## Stability of extended-Lagrangian auxiliary dipoles and charges

A polarisable or variable-charge model can carry auxiliary copies of its dipoles or charges as dynamical variables and use them to start each self-consistency cycle. The time-step recursion for these copies is stable for every residual response eigenvalue $g$ with $|g|<1$ if the dimensionless coupling $\kappa=\omega^2\Delta t^2$ satisfies $0<\kappa\le 2$, and $\kappa=2$ is the largest coupling with this property.

### Premises and conventions

1. The nuclei are fixed. The electronic variables form a real vector $n$ with independent components. These are induced dipole components, or charges transferred between atoms, so that the total charge is conserved for every $n$.
2. The energy is quadratic,
$$E(n)=b^{T}n+\tfrac12 n^{T}An,$$
with $A$ symmetric and positive definite. Its minimum is $n^*=-A^{-1}b$.
3. One self-consistency sweep replaces $n$ by
$$s(n)=n-D^{-1}(An+b),$$
where $D$ is symmetric and positive definite. For dipoles $D$ is the inverse polarisability matrix; for transferred charges it is the diagonal part of $A$. The matrix $2D-A$ is also positive definite.
4. The output $\mu[n]$ is the result of $m\ge1$ sweeps started from $n$.
5. The auxiliary vector follows $\ddot n=\omega^2(\mu[n]-n)$ with $\omega>0$, integrated by the Verlet scheme with time step $\Delta t$. The subscript $k$ counts time steps.

### Residual response

Since $An^*+b=0$, one sweep gives
$$s(n)-n^*=G(n-n^*),\qquad G=I-D^{-1}A .$$
Applying it $m$ times yields
$$\mu[n]-n^*=\Gamma(n-n^*),\qquad \Gamma=G^m .$$

The matrix $G$ is similar to a symmetric one:
$$S=D^{1/2}GD^{-1/2}=I-D^{-1/2}AD^{-1/2}.$$
Its eigenvalues $\gamma$ are therefore real, and its eigenvectors can be chosen orthonormal. Furthermore,
$$I-S=D^{-1/2}AD^{-1/2},\qquad I+S=D^{-1/2}(2D-A)D^{-1/2}.$$
Both right-hand sides are positive definite, so $-1<\gamma<1$. The eigenvalues of $\Gamma$ are $g=\gamma^m$, which are real and satisfy $|g|<1$.

### The Lagrangian

From $\Gamma=D^{-1/2}S^mD^{1/2}$ it follows that $D\Gamma=D^{1/2}S^mD^{1/2}$ is symmetric. With a constant $\tau>0$ of dimension time, define
$$L=\frac{\tau^2}{2}\left[\dot n^{T}D\dot n-\omega^2(n-n^*)^{T}D(I-\Gamma)(n-n^*)\right].$$
Because $D(I-\Gamma)$ is symmetric, the Euler–Lagrange equation is
$$D\ddot n=-\omega^2D(I-\Gamma)(n-n^*).$$
Multiplication by $D^{-1}$ and the identity $\mu[n]-n=-(I-\Gamma)(n-n^*)$ give the equation of motion in premise 5.

### Reduction to one mode

The Verlet scheme replaces $\ddot n$ by $(n_{k+1}-2n_k+n_{k-1})/\Delta t^2$. Hence
$$n_{k+1}=2n_k-n_{k-1}+\kappa(\mu[n_k]-n_k),\qquad \kappa=\omega^2\Delta t^2 .$$
Subtract $n^*$ from each vector, multiply by $D^{1/2}$, and project on an orthonormal eigenvector $u$ of $S$. The amplitude $d_k=u^{T}D^{1/2}(n_k-n^*)$ obeys
$$d_{k+1}=(2-\lambda)d_k-d_{k-1},\qquad \lambda=\kappa(1-g).$$
The eigenvectors form a complete basis, so the full recursion is bounded if and only if every mode is bounded.

Inserting $d_k=x^k$ with $x\ne0$ gives the characteristic equation
$$x^2-(2-\lambda)x+1=0 .$$
Its roots satisfy $x_+x_-=1$ and $x_++x_-=2-\lambda$, and its discriminant is $\lambda(\lambda-4)$. For distinct roots the solution with initial values $d_0,d_1$ is
$$d_k=U_kd_1-U_{k-1}d_0,\qquad U_k=\frac{x_+^k-x_-^k}{x_+-x_-}.$$
Indeed, $U_0=0$, $U_1=1$ and $U_{-1}=-1$ reproduce the initial values, and each power satisfies the recursion.

### The three cases

**Case $0<\lambda<4$.** The discriminant is negative. The roots are complex conjugates with product 1, hence $x_\pm=e^{\pm i\theta}$ with
$$\cos\theta=1-\frac{\lambda}{2},\qquad \sin\theta=\tfrac12\sqrt{\lambda(4-\lambda)}>0 .$$
Then $U_k=\sin(k\theta)/\sin\theta$, and
$$|d_k|\le\frac{|d_0|+|d_1|}{\sin\theta}$$
for all $k$. The mode is stable.

**Case $\lambda=0$ or $\lambda=4$.** There is a double root $\sigma=1$ or $\sigma=-1$, respectively. The solution is
$$d_k=\sigma^k\left[d_0+k(\sigma d_1-d_0)\right].$$
The root lies on the unit circle, but the amplitude grows linearly unless $d_1=\sigma d_0$.

**Case $\lambda<0$ or $\lambda>4$.** The roots are real, distinct and reciprocal. Label the one with modulus above 1 as $x_+$. Since $x_+^{-1}=x_-$, its power $x_+^k$ enters $d_k$ with the coefficient $(d_1-x_-d_0)/(x_+-x_-)$. The amplitude grows exponentially unless $d_1=x_-d_0$. For $\lambda>4$ the roots are $-e^{\pm\eta}$ with
$$\cosh\eta=\frac{\lambda}{2}-1,\qquad \eta>0,\qquad U_k=(-1)^{k-1}\frac{\sinh k\eta}{\sinh\eta}.$$

Thus both roots lie on the unit circle if and only if $0\le\kappa(1-g)\le4$. Boundedness for arbitrary initial values requires the strict condition
$$0<\kappa(1-g)<4 .$$

### The largest coupling

Let $0<\kappa\le2$. For every $g$ in $(-1,1)$ one has $0<1-g<2$, so
$$0<\kappa(1-g)<2\kappa\le4 ,$$
and every mode is stable.

Let $\kappa>2$. Then $4/\kappa<2$, so the interval $-1<g<1-4/\kappa$ is not empty. Each $g$ in it gives $\kappa(1-g)>4$ and an unstable mode. Therefore
$$\boxed{\kappa_{\max}=2,\qquad \Delta t_{\max}=\sqrt2/\omega}$$
for stability over the whole range $|g|<1$.

The step from the mode condition $0<\kappa(1-g)<4$ to $\kappa_{\max}=2$ is illustrated by plotting the limit $\kappa=4/(1-g)$ against $g$; a mode is stable for positive $\kappa$ below the curve and unstable above it. The limit rises with $g$, and the line $\kappa=2$ meets it only at the excluded endpoint $g=-1$. A horizontal line at any larger $\kappa$ lies above the curve for the lowest values of $g$, where modes are unstable.

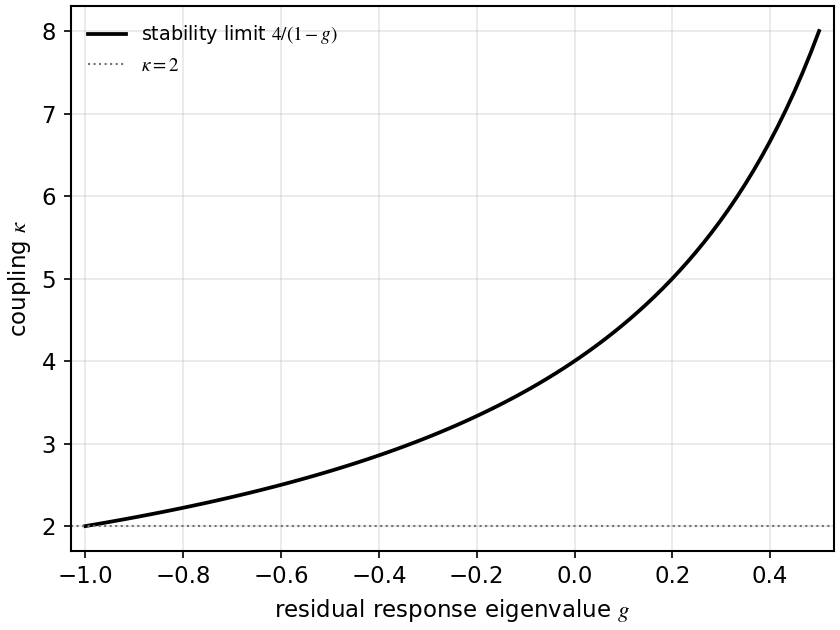

At $\kappa=2$ the angle satisfies $\cos\theta=g$, and the roots are $x_\pm=g\pm i\sqrt{1-g^2}$. The amplitude bound becomes $(|d_0|+|d_1|)/\sqrt{1-g^2}$. It is finite for each $|g|<1$ and diverges as $|g|\to1$.

If the lowest eigenvalue $g_{\min}$ is known, the condition is $0<\kappa<4/(1-g_{\min})$. For even $m$ all $g=\gamma^m$ are nonnegative, so $\kappa(1-g)\le\kappa$, and every $0<\kappa<4$ is stable.

### Numerical illustration: a variable-charge gate oxide

Consider a model O–Si–O unit in a silicon dioxide gate oxide. Its nuclei and all surrounding charges are fixed, so the surroundings enter $b$ alone. Let $p_1,p_2$ be the charges transferred from the oxygen atoms to silicon, in units of the elementary charge. The atomic charges are
$$q_{\rm Si}=p_1+p_2,\qquad q_{\rm O1}=-p_1,\qquad q_{\rm O2}=-p_2 .$$
The charge energy contains $\tfrac12q^TJq$ with these assumed parameters: $J_{\rm Si}=$ 12 eV and $J_{\rm O}=$ 14 eV on the diagonal, $J_{\rm SiO}=$ 7 eV and $J_{\rm OO}=$ 5 eV between atoms. Substitution of the charges gives
$$A_{11}=A_{22}=J_{\rm Si}+J_{\rm O}-2J_{\rm SiO},\qquad A_{12}=J_{\rm Si}-2J_{\rm SiO}+J_{\rm OO},$$
that is, $A_{11}=$ 12 eV and $A_{12}=$ 3 eV. Both $A$ and $2D-A$ have the eigenvalues $A_{11}\pm A_{12}>0$, so the premises hold.

For one sweep, $m=1$, the symmetric mode $p_1-p_1^*=p_2-p_2^*$ has $g=-A_{12}/A_{11}=$ −0.250, and the antisymmetric mode has $g=$ 0.250. The limit for this unit is $\kappa<$ 3.20.

Choose a time step of 0.5 fs and $\kappa=2$, hence $\omega=$ 2.83 fs$^{-1}$. Start with $p_i-p_i^*=$ 0.01 at steps 0 and 1 for both transfers, which excites the symmetric mode alone. The formulas above give:

| Time step (fs) | Sweeps $m$ | $\kappa$ | $\kappa(1-g)$ | Deviation of each $p_i$ at step 10 |
|---|---|---|---|---|
| 0.5 | 1 | 2 | 2.50 | 7.23 × 10⁻⁴ |
| 0.66 | 1 | 3.48 | 4.36 | −4.48 |
| 0.66 | 2 | 3.48 | 3.27 | −0.0199 |

In the first row the deviation never exceeds 0.0207. In the second row $\omega$ is unchanged but the longer step puts $\kappa(1-g)$ above 4, and the part of the deviation proportional to $x_+^k$ is multiplied by a factor of modulus 1.80 per step. In the third row a second sweep changes the eigenvalue to $g=$ 0.0625, which restores stability at the same time step and bounds the deviation by 0.0258.